# Cell method for the probability of an empty region

The cell method finds the chance that a region contains none of a set of randomly placed points. The region is divided into $m$ equal cells, each holding at most one point and filled independently of the others. If the region holds $\lambda$ points on average, a cell is occupied with probability $\lambda/m$, and the region is empty with probability

$$P_0=\left(1-\frac{\lambda}{m}\right)^m .$$

The example is a model of nuclei forming on square pads 10 nm wide, with the same mean density everywhere. The only setting is $m$.

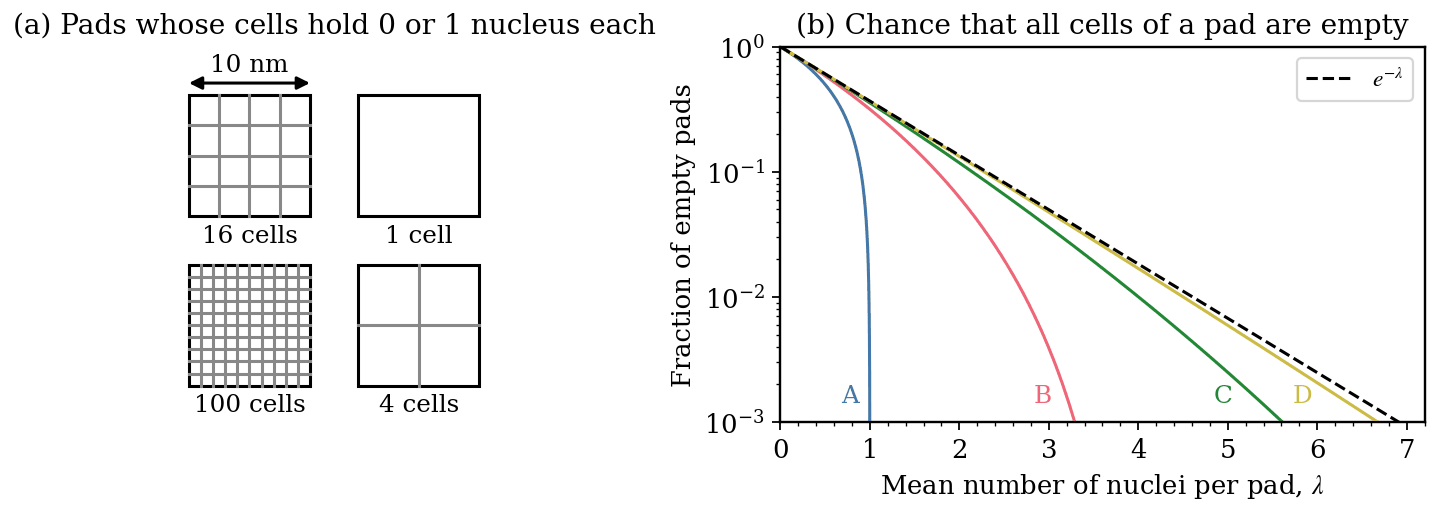

**Effect of the setting.** A pad with $m$ cells cannot hold more than $m$ nuclei. When $\lambda$ reaches $m$, every cell is full and $P_0$ is zero. On the logarithmic axis of panel (b), the curve then plunges vertically. The place where curve A does so gives its cell count directly, and identifies its pad in panel (a).

The other curves leave the frame before their plunge, but their distance from the dashed line also carries the cell count. For $\lambda<m$, expanding the logarithm gives

$$\ln P_0=-\lambda-\frac{\lambda^2}{2m}-\dots$$

The first term alone is the dashed line, the limit of infinitely many cells. At the bottom of the frame $-\ln P_0=\ln 1000\approx6.9$. Curve C arrives there at $\lambda\approx5.6$, so the remaining terms must supply about 1.3. Assigning all of this to the second term gives

$$m\approx\frac{5.6^2}{2\times1.3}\approx12 .$$

The omitted terms have the same sign as the second, so this estimate is too low. The pad belonging to C is the one in panel (a) with the next larger number of cells.

**Choosing the number of cells.** For points that may fall anywhere, a finite $m$ makes $P_0$ too small, by a relative error of about $\lambda^2/(2m)$ when this is small. An error of 1 percent therefore requires about 50 cells at $\lambda=1$, but 1250 at $\lambda=5$: the number of cells must grow as the square of the mean.

A small occupation probability per cell is thus not a sufficient test. Curve D belongs to the finest grid. At $\lambda=6$ only 6 percent of its cells are occupied on average, yet the curve lies visibly below the dashed line, with $P_0$ about 17 percent too small. Each cell contributes a slight error, and the product accumulates all of them.

**Cells as physical sites.** If a surface really offers $m$ independent sites for at most one nucleus each, the finite-$m$ curve is the exact result and the dashed line is the approximation. Excluding double occupancy spreads the same mean number of nuclei more evenly over the pads, which leaves fewer of them empty.